\section{Logarithmic trapping from a broad range of cross-sections}

Electrons driven through an oxide fill its traps at rates set by the capture cross-sections of those traps. When the cross-sections are spread evenly over many decades, the trapped charge grows as the logarithm of the injected charge. This section derives that law, bounds its error, and converts it into a flat-band voltage shift and a time to reach a prescribed shift.

\subsection{Premises}

A planar oxide of thickness $d$ and uniform permittivity $\varepsilon=\varepsilon_r\varepsilon_0$ lies between a metal gate and a semiconductor. Let $q>0$ be the elementary charge and $J(t)$ the magnitude of the electron current density injected from the time $t=0$ onwards. The fluence, or number of electrons injected per unit area, is
\begin{equation}
P(t)=\frac{1}{q}\int_0^t J(t')\,dt' .
\label{eq:fluence}
\end{equation}
The derivation rests on six premises.
\begin{enumerate}
\item The oxide contains $N_t$ traps per unit area, spread uniformly through its thickness. Each is neutral and empty at $t=0$ and can hold one electron. The stress creates no new traps.
\item Capture is of first order: an empty trap exposed to the electron flux $J/q$ captures an electron with probability $sJ/q$ per unit time. This defines its cross-section $s$, which is taken to be independent of the current, the field and the occupancy of other traps.
\item A captured electron stays in its trap: there is no emission and no recombination.
\item All traps are exposed to the same fluence $P$. The error made by this premise is bounded in Section~\ref{sec:depletion}.
\item At every depth, $\ln s$ is distributed uniformly between the limits set by a smallest cross-section $s_1>0$ and a largest cross-section $s_2>s_1$.
\item Any other charge in the oxide or at its interfaces is unchanged by the stress.
\end{enumerate}

\subsection{Traps of a single cross-section}

Let $f$ be the filled fraction of the traps that have cross-section $s$. By premises 2 and 3, $f$ changes through capture by the empty fraction $1-f$, so that
\begin{equation}
\frac{df}{dt}=\frac{sJ(t)}{q}\,(1-f),\qquad f(0)=0 .
\label{eq:rate}
\end{equation}
Dividing by $1-f$ and integrating over time with the help of \eqref{eq:fluence} gives $-\ln(1-f)=sP$, or
\begin{equation}
f(s,P)=1-e^{-sP}.
\label{eq:single}
\end{equation}
The history of the current enters through $P$ alone: two stresses that deliver the same fluence leave the same occupancy.

Because $f$ depends on the product $sP$, it has the same shape for every cross-section when regarded as a function of $\ln P$. It is a step located near $P=1/s$, and a change of $s$ displaces the step without altering its width. The occupancy is $1/10$ at $sP=\ln(10/9)$ and $9/10$ at $sP=\ln 10$, so this rise takes a factor of 21.9 in fluence, whatever the value of $s$.

\subsection{The sum over cross-sections}

Define the logarithmic width of the distribution,
\begin{equation}
\Lambda=\ln\frac{s_2}{s_1}.
\end{equation}
By premise 5, the fraction of the traps in an interval $d\ln s=ds/s$ is $d\ln s/\Lambda$. The normalised density of cross-sections is therefore
\begin{equation}
g(s)=\frac{1}{\Lambda s},\qquad s_1\le s\le s_2 ,
\label{eq:density}
\end{equation}
and vanishes outside this range. Its first two moments are
\begin{equation}
\langle s\rangle=\frac{s_2-s_1}{\Lambda},\qquad
\langle s^2\rangle=\frac{s_2^2-s_1^2}{2\Lambda}.
\label{eq:moments}
\end{equation}

By premises 2 and 4, the traps fill independently under a common fluence. The filled fraction $F$ of the whole population is then the average of \eqref{eq:single} over \eqref{eq:density}:
\begin{equation}
F(P)=\frac{1}{\Lambda}\int_{s_1}^{s_2}\frac{1-e^{-sP}}{s}\,ds
=\frac{1}{\Lambda}\int_{s_1P}^{s_2P}\frac{1-e^{-y}}{y}\,dy .
\label{eq:average}
\end{equation}
The second form follows from the substitution $y=sP$, under which $ds/s=dy/y$. The fluence has thereby moved from the integrand into the limits.

The term $1/y$ integrates to $\Lambda$. The remaining term is expressed through the exponential integral
\begin{equation}
E_1(u)=\int_u^\infty\frac{e^{-y}}{y}\,dy,\qquad u>0,
\label{eq:E1}
\end{equation}
since the integral of $e^{-y}/y$ from $s_1P$ to $s_2P$ is the difference of two such tails. For every $P>0$, therefore,
\begin{equation}
F(P)=1-\frac{E_1(s_1P)-E_1(s_2P)}{\ln(s_2/s_1)} .
\label{eq:full}
\end{equation}

Differentiating \eqref{eq:average} with respect to its limits gives the rate of filling on a logarithmic scale of fluence,
\begin{equation}
\frac{dF}{d\ln P}=\frac{e^{-s_1P}-e^{-s_2P}}{\Lambda}.
\label{eq:slope}
\end{equation}
The numerator lies between $0$ and $1$. Hence $F$ increases strictly with $P$, and its slope against $\ln P$ stays below $1/\Lambda$. The slope approaches that bound when $s_1P$ is small and $s_2P$ is large at the same time, which requires $s_2\gg s_1$.

\subsection{The logarithmic law}

To obtain the additive constant that goes with this slope, the logarithm contained in $E_1$ must be separated out. Introduce the function
\begin{equation}
\mathrm{Ein}(u)=\int_0^u\frac{1-e^{-y}}{y}\,dy ,
\label{eq:Ein}
\end{equation}
whose integrand is finite at the origin. In terms of it, \eqref{eq:average} reads
\begin{equation}
\Lambda F=\mathrm{Ein}(s_2P)-\mathrm{Ein}(s_1P).
\label{eq:FEin}
\end{equation}
Now integrate \eqref{eq:Ein} and \eqref{eq:E1} by parts, using $dy/y=d\ln y$. The boundary term $(1-e^{-y})\ln y$ vanishes as $y\to0$, and the boundary term $e^{-y}\ln y$ vanishes as $y\to\infty$. What remains is
\begin{equation}
\mathrm{Ein}(u)=(1-e^{-u})\ln u-\int_0^u e^{-y}\ln y\,dy
\end{equation}
and
\begin{equation}
E_1(u)=-e^{-u}\ln u+\int_u^\infty e^{-y}\ln y\,dy .
\end{equation}
On subtraction the terms $e^{-u}\ln u$ cancel, and the two integrals join into one that does not depend on $u$. By the standard integral representation of Euler's constant,
\begin{equation}
\gamma=-\int_0^\infty e^{-y}\ln y\,dy=0.5772,
\end{equation}
the result is the identity
\begin{equation}
\mathrm{Ein}(u)=\ln u+\gamma+E_1(u).
\label{eq:identity}
\end{equation}

Apply \eqref{eq:identity} to the first term of \eqref{eq:FEin}, whose argument is to be large, and leave the second term as it is. This gives
\begin{equation}
F(P)=\frac{\ln(s_2P)+\gamma+R(P)}{\Lambda},\qquad
R(P)=E_1(s_2P)-\mathrm{Ein}(s_1P),
\label{eq:split}
\end{equation}
which is still equivalent to \eqref{eq:full}. Both parts of the remainder $R$ have simple bounds. In \eqref{eq:E1} the factor $1/y$ is at most $1/u$, so $0<E_1(u)<e^{-u}/u$. In \eqref{eq:Ein} the integrand lies between $0$ and $1$, because $0<1-e^{-y}<y$ for $y>0$, so $0<\mathrm{Ein}(u)<u$. Together these give
\begin{equation}
-s_1P<R(P)<\frac{e^{-s_2P}}{s_2P}.
\label{eq:bounds}
\end{equation}
The lower bound is small for $s_1P\ll1$ and the upper bound for $s_2P\gg1$. Where both conditions hold, dropping $R$ leaves the logarithmic trapping law,
\begin{equation}
F(P)\simeq F_{\log}(P)=\frac{\ln(s_2P)+\gamma}{\ln(s_2/s_1)},
\qquad \frac{1}{s_2}\ll P\ll\frac{1}{s_1},
\label{eq:log}
\end{equation}
with the error $F-F_{\log}=R/\Lambda$ confined by \eqref{eq:bounds}. Within this window each decade of fluence fills the fraction $\ln 10/\Lambda$ of the traps, which is the fraction contained in one decade of cross-section.

The law can be read as the motion of a front through the distribution. Suppose that all traps with $s$ above some value $s_c$ between $s_1$ and $s_2$ were full and all others empty. The filled fraction would be $\ln(s_2/s_c)/\Lambda$, and this equals $F_{\log}$ when
\begin{equation}
s_c=\frac{e^{-\gamma}}{P}=\frac{0.561}{P}.
\label{eq:front}
\end{equation}
The equivalent sharp front thus moves towards smaller cross-sections by one unit of $\ln s$ for each unit of $\ln P$, through a population of constant density in $\ln s$. The constant $\gamma$ places the front so that the empty traps above it balance the filled traps below it, up to the remainder $R$.

\subsection{Below and above the window}

At small fluence, insert the inequalities $y-y^2/2<1-e^{-y}<y$ with $y=sP$ into the average \eqref{eq:average}. With the moments \eqref{eq:moments} this yields
\begin{equation}
\langle s\rangle P\left[1-\frac{(s_1+s_2)P}{4}\right]<F(P)<\langle s\rangle P .
\label{eq:linear}
\end{equation}
For $s_2P\ll1$ the filling is therefore linear in the fluence and is governed by the mean cross-section. The upper bound holds at every fluence.

At large fluence, omit the positive term $E_1(s_2P)$ from the difference in \eqref{eq:full} and use the bound on $E_1$ once more:
\begin{equation}
0<1-F(P)<\frac{e^{-s_1P}}{\Lambda s_1P}.
\label{eq:saturation}
\end{equation}
For $s_1P\gg1$ the empty fraction thus vanishes at least exponentially, on a scale set by the smallest cross-section. The logarithmic window joins a linear onset to saturation.

\subsection{The flat-band voltage shift}

Let $x$ run from the gate at $x=0$ to the semiconductor surface at $x=d$, and let $n(x)$ be the number of trapped electrons per unit volume. Denote by $\delta\mathcal{E}(x)$ the change, caused by trapping, in the $x$ component of the oxide field at flat band. At flat band the field in the semiconductor is zero both before and after the stress, so premise 6 gives $\delta\mathcal{E}(d)=0$. Gauss's law, $\varepsilon\,d(\delta\mathcal{E})/dx=-qn$, then integrates to
\begin{equation}
\delta\mathcal{E}(x)=\frac{q}{\varepsilon}\int_x^d n(x')\,dx' .
\end{equation}
The gate voltage is measured relative to the semiconductor, so its change is the integral of $\delta\mathcal{E}$ from $0$ to $d$. Exchanging the order of the two integrations gives
\begin{equation}
\Delta V=\int_0^d\delta\mathcal{E}(x)\,dx=\frac{q}{\varepsilon}\int_0^d x\,n(x)\,dx .
\label{eq:moment}
\end{equation}
Trapped electrons therefore shift the flat-band voltage in the positive direction. By premises 1, 4 and 5 the density $n=N_tF/d$ is uniform, and
\begin{equation}
\Delta V=\Delta V_{\max}F(P),\qquad \Delta V_{\max}=\frac{qN_td}{2\varepsilon}.
\label{eq:shift}
\end{equation}

For a constant current density, $P=Jt/q$. Define the times $\tau_1=q/(Js_1)$ and $\tau_2=q/(Js_2)$, of which $\tau_2$ is the shorter. The logarithmic law becomes
\begin{equation}
\Delta V\simeq A\left[\ln\frac{t}{\tau_2}+\gamma\right],\qquad
A=\frac{qd}{2\varepsilon}\,\frac{N_t}{\Lambda},\qquad \tau_2\ll t\ll\tau_1 .
\label{eq:time}
\end{equation}
For known $d$, $\varepsilon$ and $J$, the slope of this straight line against $\ln t$ fixes $N_t/\Lambda$, the number of traps per unit area and per unit of $\ln s$. Its intercept with $\Delta V=0$, at $t=e^{-\gamma}\tau_2$, fixes $s_2$. Extending the distribution to smaller $s_1$ at constant $N_t/\Lambda$ leaves the line unchanged. The line therefore determines neither the total number of traps nor the shift at saturation.

\subsection{Depletion of the electron flux}
\label{sec:depletion}

Each capture removes an electron from the flux, so traps far from the injecting electrode receive less than the fluence $P$. To bound this effect, replace premise 4 by conservation of electrons, with no storage of mobile electrons in the oxide. Let $\Phi(z)$ be the fluence that has crossed the plane at distance $z$ from the injecting electrode. The steps from \eqref{eq:rate} to \eqref{eq:full} hold at each depth with $\Phi$ in place of $P$. The electrons lost from the flux in a slice $dz$ are those trapped in it, so
\begin{equation}
\frac{d\Phi}{dz}=-\frac{N_t}{d}\,F(\Phi),\qquad \Phi(0)=P .
\end{equation}
By \eqref{eq:linear}, $F(\Phi)<\langle s\rangle\Phi$, and hence $d\ln\Phi/dz>-N_t\langle s\rangle/d$. Integration over a distance of at most $d$ gives
\begin{equation}
Pe^{-\kappa}\le\Phi(z)\le P,\qquad \kappa=N_t\langle s\rangle .
\end{equation}
Thus $\ln\Phi$ falls short of $\ln P$ by at most $\kappa$. Since the slope \eqref{eq:slope} is less than $1/\Lambda$,
\begin{equation}
0\le F(P)-F(\Phi(z))<\frac{\kappa}{\Lambda}.
\label{eq:depletion}
\end{equation}
The weight $x$ in \eqref{eq:moment} is non-negative, so the bound carries over to the voltage: premise 4 overestimates $\Delta V$ by less than $\kappa A$, at every fluence and for injection from either electrode.

\subsection{Time to reach a prescribed shift}

Return to premise 4, keep $J$ constant, and define the lifetime $t_c$ as the time at which the shift reaches a criterion $\Delta V_c$ with $0<\Delta V_c<\Delta V_{\max}$. Because $F$ rises strictly from $0$ to $1$, the equation $\Delta V_{\max}F(P_c)=\Delta V_c$ has a single root $P_c$. This root does not depend on the current, so $t_c=qP_c/J$ is inversely proportional to $J$. Solving \eqref{eq:split} for the logarithm gives
\begin{equation}
t_c=t_{\log}\,e^{-R(P_c)},\qquad
t_{\log}=\tau_2\exp\left(\frac{\Delta V_c}{A}-\gamma\right).
\label{eq:life}
\end{equation}
When $P_c$ lies in the window, \eqref{eq:bounds} makes $R$ small and $t_c\simeq t_{\log}$. Raising the criterion by $A\ln10$ multiplies $t_{\log}$ by ten, and so lengthens the lifetime about tenfold provided that both criteria are reached at fluences within the window.

Suppose instead that the shift is projected with a power law matched in value and slope to \eqref{eq:time} at a time $t_0$ in the window. Write $L_0=\ln(t_0/\tau_2)+\gamma$. The shift at $t_0$ is $AL_0$, and the local exponent is
\begin{equation}
m=\left.\frac{d\ln\Delta V}{d\ln t}\right|_{t_0}=\frac{1}{L_0},
\label{eq:exponent}
\end{equation}
which decreases as the matching time increases. The projection $AL_0(t/t_0)^m$ reaches the criterion at
\begin{equation}
t_{\mathrm{pow}}=t_0\left(\frac{\Delta V_c}{AL_0}\right)^{L_0}.
\label{eq:power}
\end{equation}
With $w=\ln(t/t_0)$, the projected shift is $AL_0e^{w/L_0}$, whereas the logarithmic law gives $AL_0(1+w/L_0)$. The exponential exceeds its tangent for $w\ne0$. For a criterion above the shift at $t_0$, the power law therefore reaches the criterion first: $t_{\mathrm{pow}}<t_{\log}$.

\subsection{Numerical illustration}

As a model of a low-temperature deposited SiO$_2$ film before densification, take a layer of thickness $d=20\ \mathrm{nm}$ with the following assumed parameters: relative permittivity $\varepsilon_r=4$, trap density $N_t=2 \times 10^{12}\ \mathrm{cm^{-2}}$, and limiting cross-sections $s_1=1 \times 10^{-19}\ \mathrm{cm^2}$ and $s_2=1 \times 10^{-14}\ \mathrm{cm^2}$. The results below are those of this model. The layer is stressed at a constant current density $J=1 \times 10^{-6}\ \mathrm{A/cm^2}$.

The width of the distribution is $\Lambda=11.51$, and the window is bounded by $\tau_2=16.0\ \mathrm{s}$ and $\tau_1=1.60 \times 10^{6}\ \mathrm{s}$. Equations \eqref{eq:shift} and \eqref{eq:time} give $\Delta V_{\max}=0.905\ \mathrm{V}$ and $A=78.6\ \mathrm{mV}$, so the shift grows by $181\ \mathrm{mV}$ per decade of time within the window. The mean cross-section is $\langle s\rangle=8.69 \times 10^{-16}\ \mathrm{cm^2}$, whence $\kappa=0.00174$. Depletion of the flux would change the shift by less than the bound $\kappa A=0.137\ \mathrm{mV}$.

The table compares the full expression \eqref{eq:full} with the logarithmic law \eqref{eq:log}; the shift in the last column is computed from the full expression.
\begin{center}
\begin{tabular}{ccccc}
\hline
$P$ (cm$^{-2}$) & $t$ (s) & $F$ & $F_{\log}$ & $\Delta V$ (V)\\
\hline
$1 \times 10^{13}$ & $1.60$ & $0.0085$ & $-0.1499$ & $0.008$\\
$1 \times 10^{14}$ & $16.0$ & $0.0692$ & $0.0501$ & $0.063$\\
$1 \times 10^{15}$ & $160$ & $0.2501$ & $0.2501$ & $0.226$\\
$1 \times 10^{16}$ & $1600$ & $0.4500$ & $0.4501$ & $0.407$\\
$1 \times 10^{17}$ & $1.60 \times 10^{4}$ & $0.6493$ & $0.6501$ & $0.587$\\
$1 \times 10^{18}$ & $1.60 \times 10^{5}$ & $0.8417$ & $0.8501$ & $0.761$\\
$1 \times 10^{19}$ & $1.60 \times 10^{6}$ & $0.9809$ & $1.0501$ & $0.888$\\
\hline
\end{tabular}
\end{center}
The third to sixth rows span the three decades from $s_2P=10$ to $s_1P=1/10$. Throughout this range \eqref{eq:bounds} limits $|F-F_{\log}|$ to $1/(10\Lambda)=0.00869$, which corresponds to $7.86\ \mathrm{mV}$. The first and last rows lie outside the window; there $F_{\log}$ is respectively negative and greater than one, while $F$ stays between these limits.

The plot below shows the full expression \eqref{eq:full} and the logarithmic law \eqref{eq:log} against the fluence, for $s_1=1 \times 10^{-19}\ \mathrm{cm^2}$ and $s_2=1 \times 10^{-14}\ \mathrm{cm^2}$. Well inside the window between $1/s_2$ and $1/s_1$ the two nearly coincide, and each decade of fluence fills a fraction 0.20 of the traps. Near the edges $F$ bends away from the straight line, tending to zero at small fluence and to saturation at large fluence.

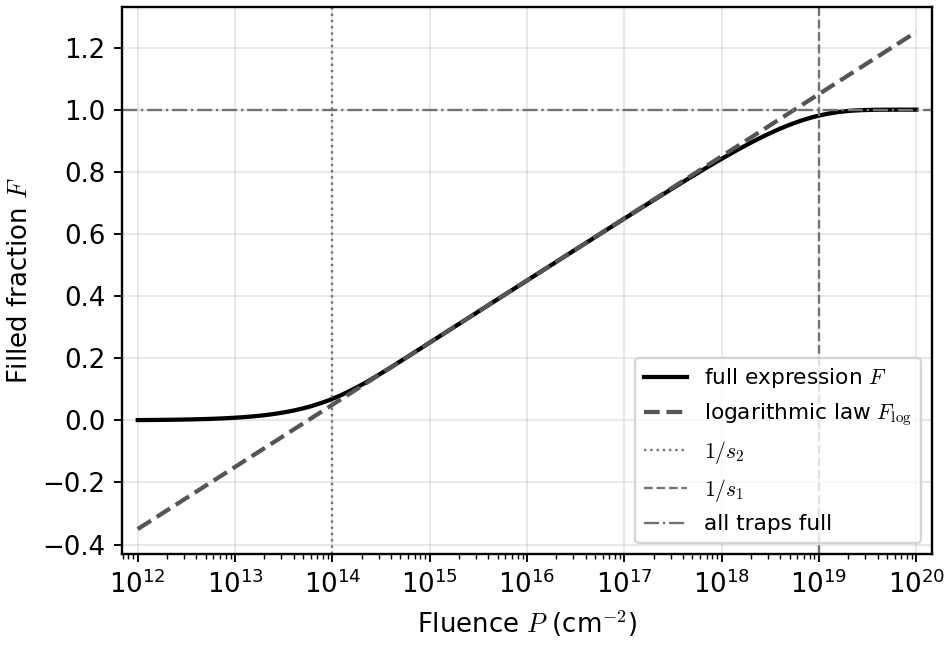

For a criterion $\Delta V_c=0.5\ \mathrm{V}$, the required filled fraction is $0.553$. Numerical solution of \eqref{eq:full} gives $P_c=3.27 \times 10^{16}\ \mathrm{cm^{-2}}$ and $t_c=5231\ \mathrm{s}$. The logarithmic estimate in \eqref{eq:life} is $t_{\log}=5214\ \mathrm{s}$, shorter by $0.33$ per cent. A power law matched at the third row, $t_0=160\ \mathrm{s}$, has the exponent $m=0.347$ and by \eqref{eq:power} predicts $t_{\mathrm{pow}}=1570\ \mathrm{s}$. It underestimates the lifetime of the model film by a factor of $3.3$.